Dear colleague,

When the mobility $\mu(x)$ and the width $W(x)$ of a channel vary between the source at $x=0$ and the drain at $x=L$, the charge to be assigned to the drain is the channel charge per unit length weighted with

$$g(x)=\frac{\displaystyle\int_0^x \frac{dx'}{\mu(x')W(x')}}{\displaystyle\int_0^L \frac{dx'}{\mu(x')W(x')}} .$$

I derive this below from the current law and charge conservation, and show that no other weight separates the drain current into a steady part and a charging part in the same way. I then apply it to a model of your silicon fin, whose mobility is reduced near the source.

## Premises and conventions

I take an n-channel transistor and describe it by the single coordinate $x$. For a fin, $W$ is the gated perimeter of the cross-section. The symbol $Q$ denotes the magnitude of the mobile electron charge per unit gated area, so the signed charge per unit length is $-WQ$. The channel voltage $V(x,t)$ is the electron quasi-Fermi potential: the quasi-Fermi energy divided by the negative electron charge, up to a constant.

1. **Transport.** Drift and diffusion together give the current
$$I(x,t)=\mu(x)\,W(x)\,Q\,\frac{\partial V}{\partial x}. \tag{1}$$
Here $I$ is the conventional current counted from drain to source, so it is positive when electrons move toward larger $x$.

2. **Mobility and width.** The functions $\mu(x)$ and $W(x)$ are piecewise continuous, bounded, and bounded away from zero. They do not depend on time, on the voltages or on the field. I abbreviate their product as $K(x)=\mu(x)W(x)$.

3. **Charge law.** The charge $Q=Q(V,V_G)$ is a positive, smooth function of the local channel voltage and the gate voltage $V_G$ at the same instant. It is the same function at every $x$, and $V_G$ is the same along the whole gate.

4. **Conservation.** There is no generation, recombination, trapping or gate leakage. Both $V$ and $I$ are continuous in $x$, also where $K$ jumps.

5. **Terminals.** The contacts impose $V(0,t)=V_S(t)$ and $V(L,t)=V_D(t)$. The countercharge of the channel electrons lies on the gate, so the source and drain currents are the conduction currents at the two ends. Terminal currents are positive when they flow into the device:
$$I_D=I(L,t),\qquad I_S=-I(0,t).$$

The current $I$ is the elementary charge times the number of electrons passing toward the drain per unit time, and $WQ$ is the elementary charge times their number per unit length. Premise 4 therefore gives the continuity equation

$$\frac{\partial (WQ)}{\partial t}+\frac{\partial I}{\partial x}=0. \tag{2}$$

## Step 1: an average of the current that the terminals fix

Define the integral of the charge law,

$$F(V,V_G)=\int_0^{V}Q(V',V_G)\,dV'. \tag{3}$$

By premise 3, $F$ varies along the channel through $V(x,t)$ alone. The chain rule gives $\partial F/\partial x=Q\,\partial V/\partial x$, and Eq. (1) becomes

$$\frac{I(x,t)}{K(x)}=\frac{\partial F}{\partial x}. \tag{4}$$

The end values $F_S=F(V_S,V_G)$ and $F_D=F(V_D,V_G)$ are set by the terminal voltages at that instant. Next define

$$R(x)=\int_0^x\frac{dx'}{K(x')},\qquad R_L=R(L),\qquad g(x)=\frac{R(x)}{R_L}. \tag{5}$$

The function $g$ is continuous and independent of time and bias. It rises from $g(0)=0$ to $g(L)=1$ with slope $g'=1/(KR_L)$. When $Q$ is uniform, Eq. (1) makes $R(x)/Q$ the resistance between the source and the point $x$. Thus $g(x)$ is the fraction of the channel resistance at zero drain-source voltage that lies on the source side of $x$.

Divide Eq. (4) by $R_L$ and integrate over the channel:

$$\int_0^L g'(x)\,I(x,t)\,dx=\frac{F_D-F_S}{R_L}\equiv I_0. \tag{6}$$

In a steady state Eq. (2) makes $I$ independent of $x$. Since $g'$ integrates to one, the left side is then $I$ itself. So $I_0$ is the steady current that belongs to the present terminal voltages. During a transient $I$ varies along the channel, but its average with the weight $g'$ still equals $I_0$.

## Step 2: the terminal charges

Multiply Eq. (2) by $g$ and integrate over the channel. Because $g$ does not depend on time, the time derivative can be taken outside the integral:

$$\frac{d}{dt}\int_0^L g\,WQ\,dx+\int_0^L g\,\frac{\partial I}{\partial x}\,dx=0.$$

Integrate the second term by parts. The product $gI$ is continuous, so jumps of $K$ contribute nothing. With $g(0)=0$, $g(L)=1$ and Eq. (6),

$$\int_0^L g\,\frac{\partial I}{\partial x}\,dx=\big[gI\big]_0^L-\int_0^L g'I\,dx=I(L,t)-I_0 .$$

The last two equations together give the drain current:

$$I_D=I_0+\frac{dq_D}{dt},\qquad q_D=-\int_0^L g(x)\,W(x)\,Q\,dx. \tag{7}$$

For the source, repeat the calculation with $1-g$, which equals one at the source and zero at the drain. Integration by parts now gives

$$\int_0^L (1-g)\,\frac{\partial I}{\partial x}\,dx=-I(0,t)+I_0=I_S+I_0,$$

and therefore

$$I_S=-I_0+\frac{dq_S}{dt},\qquad q_S=-\int_0^L \big[1-g(x)\big]\,W(x)\,Q\,dx. \tag{8}$$

The two charges add up to the signed channel charge,

$$q_{\rm ch}=q_D+q_S=-\int_0^L WQ\,dx .$$

By premise 5 the gate current is $I_G=-dq_{\rm ch}/dt$, so the three terminal currents sum to zero. The width enters Eq. (7) twice: through $\mu W$ in the weight, and through the charge per unit length $WQ$ that is being weighted. No assumption about the speed of the transient has been added to premises 1 to 5.

## Step 3: the weight is unique

Try any continuous, piecewise smooth, time-independent weight $w(x)$ with $w(0)=0$ and $w(L)=1$. The integration by parts of Step 2, followed by Eq. (4), gives

$$I_D=\int_0^L h(x)\,\frac{\partial F}{\partial x}\,dx-\frac{d}{dt}\int_0^L w\,WQ\,dx,\qquad h=Kw'.$$

For the first term to be the steady current, it must be fixed by the terminal voltages, whatever the voltage profile inside the channel. Let $\bar h$ be the mean of $h$ over the channel, and change the profile of $F$ by a small multiple of

$$\varphi(x)=\int_0^x\big[h(x')-\bar h\big]\,dx' .$$

This function vanishes at both ends, so the terminal voltages are unaffected. The first term changes by the same multiple of

$$\int_0^L h\,(h-\bar h)\,dx=\int_0^L (h-\bar h)^2\,dx ,$$

where I used the fact that $h-\bar h$ integrates to zero. The change vanishes if and only if $h$ is constant. Then $w'$ is proportional to $1/K$, and the two end conditions force $w=g$.

The linear weight is a special case. If $\mu W$ is constant, Eq. (5) gives $g=x/L$. Conversely, if $g=x/L$, then $1/(KR_L)=1/L$, and $K$ has the constant value $L/R_L$. Hence **$g=x/L$ if and only if $\mu W$ is constant along the channel.**

## Step 4: the quasi-static charges

To turn $q_D$ and $q_S$ into functions of the terminal voltages, I add a sixth premise. The voltages vary slowly, depending on time through $\epsilon t$ with a small parameter $\epsilon$, and the channel follows them with an expansion $V=V^{(0)}+\epsilon V^{(1)}+\dots$ whose terms are functions of $x$ and $\epsilon t$.

Each time derivative then brings one factor of $\epsilon$. At order zero, Eq. (2) says that the current is uniform, and Eq. (6) says that it equals $I_0$. Integrating Eq. (4) from the source to $x$ gives $F-F_S=I_0R(x)$, or

$$F\big(V^{(0)}(x),V_G\big)=F_S+g(x)\,(F_D-F_S). \tag{9}$$

Since $\partial F/\partial V=Q>0$, this equation has a unique solution $V^{(0)}$ between $V_S$ and $V_D$. It depends on position through $g$, so the steady charge density can be written as $\tilde Q(g)$. The function $\tilde Q$ is determined by the charge law and the terminal voltages, and contains neither $\mu$ nor $W$.

The correction $\epsilon V^{(1)}$ changes $q_D$ at order $\epsilon$, and hence $dq_D/dt$ at order $\epsilon^2$. The terminal currents are therefore given through first order in $\epsilon$ by Eqs. (7) and (8) with the **quasi-static charges**

$$\boxed{\;q_D=-\int_0^L g\,W\,\tilde Q(g)\,dx,\qquad q_S=-\int_0^L (1-g)\,W\,\tilde Q(g)\,dx\;} \tag{10}$$

and the weight of Eq. (5). This is the result, valid under the six premises.

Changing the variable with $dx=R_L\,\mu W\,dg$ gives the drain's share of the channel charge:

$$f\equiv\frac{q_D}{q_{\rm ch}}=\frac{\int_0^1 g\,\mu W^2\,\tilde Q(g)\,dg}{\int_0^1 \mu W^2\,\tilde Q(g)\,dg}. \tag{11}$$

Here $\mu W^2$ is evaluated at the position that belongs to $g$. The weight is thus governed by $\mu W$, and the share by $\mu W^2$. In a tapered channel with constant $\mu W^2$, that factor cancels in Eq. (11), and the share equals that of a uniform channel at every bias although $g$ is not linear.

## Step 5: what a gate ramp measures

Take $W$ constant from here on, and hold source and drain at zero. Then $I_0=0$, and Eq. (9) makes $\tilde Q$ uniform. One integration by parts gives the share at zero drain bias:

$$f_0=\frac1L\int_0^L g\,dx=1-\frac{\bar x}{L},\qquad \bar x=\int_0^L x\,g'(x)\,dx. \tag{12}$$

The length $\bar x$ is the centroid of the resistance distribution.

The current profile shows what this centroid means. During a slow gate ramp, the charge density changes at a rate $\dot Q$ that is uniform to first order in $\epsilon$. Equation (2) integrates to $I(x)=I(0)-W\dot Q\,x$. Equation (6) with $I_0=0$ then requires $I(0)=W\dot Q\,\bar x$, so

$$I(x)=W\dot Q\,(\bar x-x). \tag{13}$$

The current vanishes at $\bar x$. The source fills the part of the channel on its side of that point, and the drain fills the rest. The terminal currents are $I_S=-W\dot Q\,\bar x$ and $I_D=-W\dot Q\,(L-\bar x)$, and their asymmetry is

$$A\equiv\frac{I_D-I_S}{I_D+I_S}=1-\frac{2\bar x}{L}=2f_0-1. \tag{14}$$

The charge law has dropped out of this ratio. The steady current of Eq. (6) depends on the mobility profile through the single number $R_L$, which is unchanged when the profile is mirrored end for end. Mirroring replaces $\bar x$ by $L-\bar x$ and reverses the sign of $A$. Your charging currents can therefore tell at which end the mobility is low, whereas the steady currents of this model cannot.

## Step 6: a mobility step

Let the mobility be $r\mu_0$ for $0<x<\lambda L$ and $\mu_0$ in the rest of the channel, with $r>0$ and $0<\lambda<1$. Equation (5) gives

$$R_L=\frac{LD}{\mu_0W},\qquad D=\frac{\lambda}{r}+1-\lambda, \tag{15}$$

so the steady current is that of a uniform channel of mobility $\mu_0$ divided by $D$. The weight consists of two straight pieces:

$$g(x)=\begin{cases}\dfrac{x}{rDL}, & 0\le x\le\lambda L,\\ 1-\dfrac{1-x/L}{D}, & \lambda L\le x\le L.\end{cases} \tag{16}$$

They meet at the value $g_\lambda=\lambda/(rD)$. Using $rD=\lambda+r(1-\lambda)$,

$$g_\lambda-\lambda=\frac{\lambda(1-\lambda)(1-r)}{\lambda+r(1-\lambda)}. \tag{17}$$

For $r<1$ this is positive. The difference $g-x/L$ is linear on each piece and zero at both ends, so it is positive throughout the interior. The linear weight then assigns too little charge to the drain at every bias.

**Zero drain bias.** The area under $g$ is a triangle plus a trapezoid, and Eq. (12) gives

$$f_0=\frac{\lambda g_\lambda}{2}+\frac{(1-\lambda)(1+g_\lambda)}{2}=\frac{1}{2}+\frac{g_\lambda-\lambda}{2}. \tag{18}$$

By Eq. (14), the asymmetry is $A=g_\lambda-\lambda$. Since $D-1=\lambda(1-r)/r$, Eq. (17) can also be written as $A=(1-\lambda)(D-1)/D$. If you obtain $D$ by comparison with a uniform device of mobility $\mu_0$, and $A$ from a gate ramp, the step follows for $r\ne1$ from

$$\lambda=1-\frac{AD}{D-1},\qquad \frac1r=1+\frac{D-1}{\lambda}. \tag{19}$$

**Finite drain bias.** Here a definite charge law is needed. I assume

$$Q=C\,(U-V),\qquad U=V_G-V_T>0,$$

with a constant capacitance per area $C$ and a constant threshold voltage $V_T$. Set $V_S=0$ and $0\le V_D<U$; by pinch-off I mean the limit $V_D\to U$. Equation (3) gives

$$F=C\left(UV-\frac{V^2}{2}\right)=\frac{1}{2}\left(CU^2-\frac{Q^2}{C}\right).$$

According to Eq. (9), $Q^2$ is then linear in $g$. Together with Eqs. (6) and (15),

$$\tilde Q=C\sqrt{U^2(1-g)+(U-V_D)^2\,g},\qquad I_0=\frac{\mu_0WC}{LD}\left(UV_D-\frac{V_D^2}{2}\right). \tag{20}$$

At pinch-off, $\tilde Q=CU\sqrt u$ with $u=1-g$. The mobility step lies at $u=b$, where $b=1-g_\lambda=(1-\lambda)/D$. By Eq. (16), the length element has the magnitude $LD\,du$ for $u<b$ and $rLD\,du$ for $u>b$. For any integrable function $\psi(u)$, therefore,

$$\int_0^L\psi\,dx=LD\left[r\int_0^1\psi\,du+(1-r)\int_0^b\psi\,du\right].$$

Put $\psi=u^{1/2}$ for the channel charge and $\psi=(1-u)\,u^{1/2}$ for the drain charge, and write $C_0=CWL$:

$$-q_{\rm ch}=\frac{2}{3}\,C_0UD\left[r+(1-r)\,b^{3/2}\right], \tag{21}$$

$$-q_D=C_0UD\left[\frac{4r}{15}+(1-r)\left(\frac{2}{3}\,b^{3/2}-\frac{2}{5}\,b^{5/2}\right)\right]. \tag{22}$$

Their ratio is the share at pinch-off:

$$f_p=\frac{2}{5}+\frac{3}{5}\,\frac{(1-r)(1-b)\,b^{3/2}}{r+(1-r)\,b^{3/2}}. \tag{23}$$

For $r=1$, Eqs. (18) and (23) reduce to $1/2$ and $2/5$. For $r<1$ both shares exceed these values.

**Capacitance.** Define $C_{DG}=-\partial q_D/\partial V_G$ at fixed source and drain voltages. Since $g$ is independent of bias, the derivative acts on $\tilde Q$ in Eq. (10):

$$\frac{\partial\tilde Q}{\partial V_G}=C\,\frac{U(1-g)+(U-V_D)\,g}{\sqrt{U^2(1-g)+(U-V_D)^2\,g}}.$$

By the Cauchy–Schwarz inequality this lies between zero and $C$, so limits may be taken under the integral. It equals $C$ at $V_D=0$ and tends to $C\sqrt{1-g}$ at pinch-off. In both cases it is $\tilde Q/U$, so at these two biases

$$C_{DG}=-\frac{q_D}{U}. \tag{24}$$

**Exchanged terminals.** If the low-mobility section lies at the drain, the same formulas apply after the replacements $r\to1/r$, $\lambda\to1-\lambda$ and $\mu_0\to r\mu_0$. These turn $D$ into $rD$ and leave $R_L$ unchanged.

## Numerical illustration: the silicon fin

Let the mobility be reduced by 30 percent near the source, so that $r$ = 0.70. All other inputs are assumed parameters of a model fin, and the results are those of this model:

- gate length $L$ = 100 nm, with the reduced mobility extending over the fraction $\lambda$ = 0.25 of it;
- fin height 40 nm and thickness 8 nm, gated on both sidewalls and the top, so that $W$ = 88 nm;
- unreduced mobility $\mu_0$ = 200 cm²/(V s);
- capacitance per area $C$ = 0.03 F/m² and gate overdrive $U$ = 0.4 V.

These give $C_0$ = 2.64 × 10⁻¹⁶ F and $D$ = 1.107. At the mobility step the weight has reached $g_\lambda$ = 0.323, compared with 0.25 for the linear weight. The resistance centroid lies at $\bar x$ = 46.4 nm, on the source side of the midpoint. Equations (18) and (20) to (24) give the following values.

| Quantity | Uniform mobility $\mu_0$ | Reduced at the source | Terminals exchanged |
|---|---|---|---|
| $I_0$ at pinch-off (µA) | 42.2 | 38.2 | 38.2 |
| Drain share $f_0$ at $V_D=0$ | 0.500 | 0.536 | 0.464 |
| $C_{DG}$ at $V_D=0$ (F) | 1.32 × 10⁻¹⁶ | 1.42 × 10⁻¹⁶ | 1.22 × 10⁻¹⁶ |
| $-q_{\rm ch}/(C_0U)$ at pinch-off | 0.667 | 0.640 | 0.698 |
| Drain share $f_p$ at pinch-off | 0.400 | 0.437 | 0.376 |
| $C_{DG}$ at pinch-off (F) | 7.04 × 10⁻¹⁷ | 7.39 × 10⁻¹⁷ | 6.93 × 10⁻¹⁷ |

Suppose you ramp the gate through this overdrive at $\dot V_G$ = 0.1 V/ns, with source and drain grounded. The quasi-static currents are then $I_D$ = −14.2 nA and $I_S$ = −12.2 nA, an asymmetry $A$ of 7.26 percent. Both are negative because electrons enter the channel at both ends.

The departure from the steady profile during this ramp follows from Eqs. (1) and (13). With $\dot Q=C\dot V_G$, they give $\partial V/\partial x=\dot V_G(\bar x-x)/(\mu U)$ to first order, so $V$ peaks at $\bar x$. That point lies beyond the mobility step, and integrating back from the drain with $\mu=\mu_0$ gives

$$V_{\max}=\frac{1}{2}\,\frac{\dot V_G\,(L-\bar x)^2}{\mu_0U}.$$

The largest relative first-order correction to the charge density is thus $V_{\max}/U$ = 4.5 × 10⁻⁵.

Finally, replace the weight $g$ by $x/L$ in Eq. (10) while keeping the charge profile of Eq. (20). For the fin with reduced mobility at the source, this gives $C_{DG}$ = 1.32 × 10⁻¹⁶ F at zero drain bias and, by quadrature, 6.71 × 10⁻¹⁷ F at pinch-off. The values with the weight $g$ are 1.42 × 10⁻¹⁶ F and 7.39 × 10⁻¹⁷ F, so the linear weight falls short by 6.8 percent and 9.3 percent, respectively.

How much of the mobility step's effect on the drain share does the linear weight miss between zero drain bias and pinch-off? The plot shows $f$ from Eqs. (10) and (20) against $V_D$ for $r$ = 0.70, $\lambda$ = 0.25 and $U$ = 0.4 V: with the mobility reduced at the source it falls from 0.536 to 0.437 and stays above the share of a uniform channel, while with the terminals exchanged it stays below. With the weight $x/L$, the fin with reduced mobility at the source almost follows the uniform channel, from 0.500 to 0.397, so the linear weight misses essentially the whole shift.

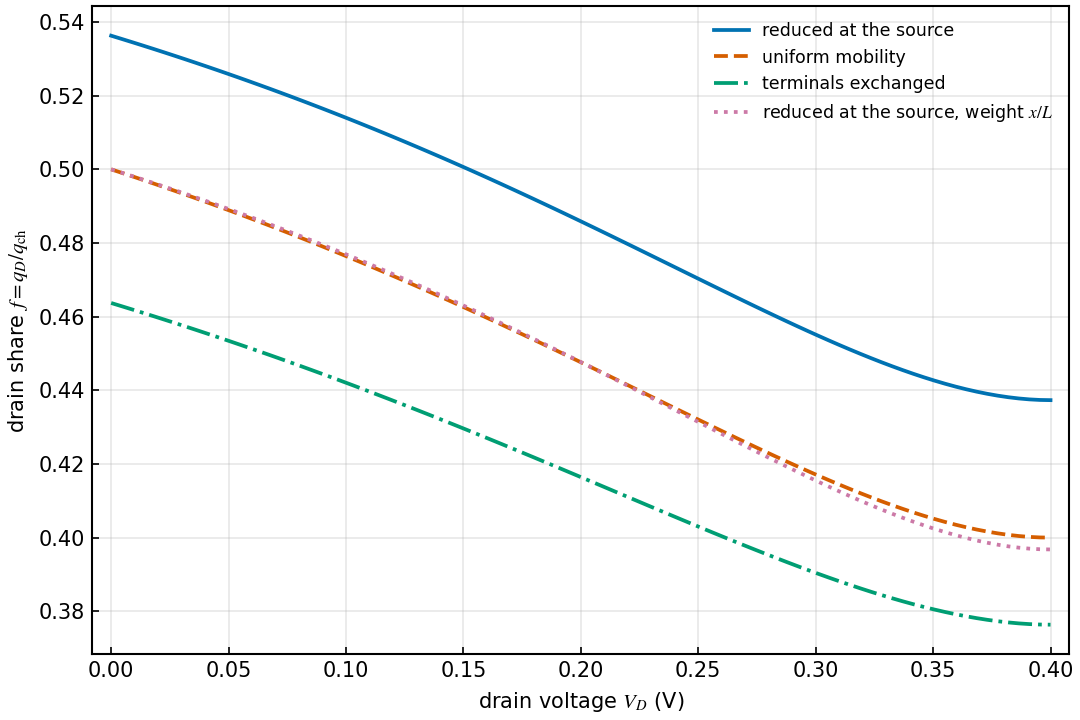

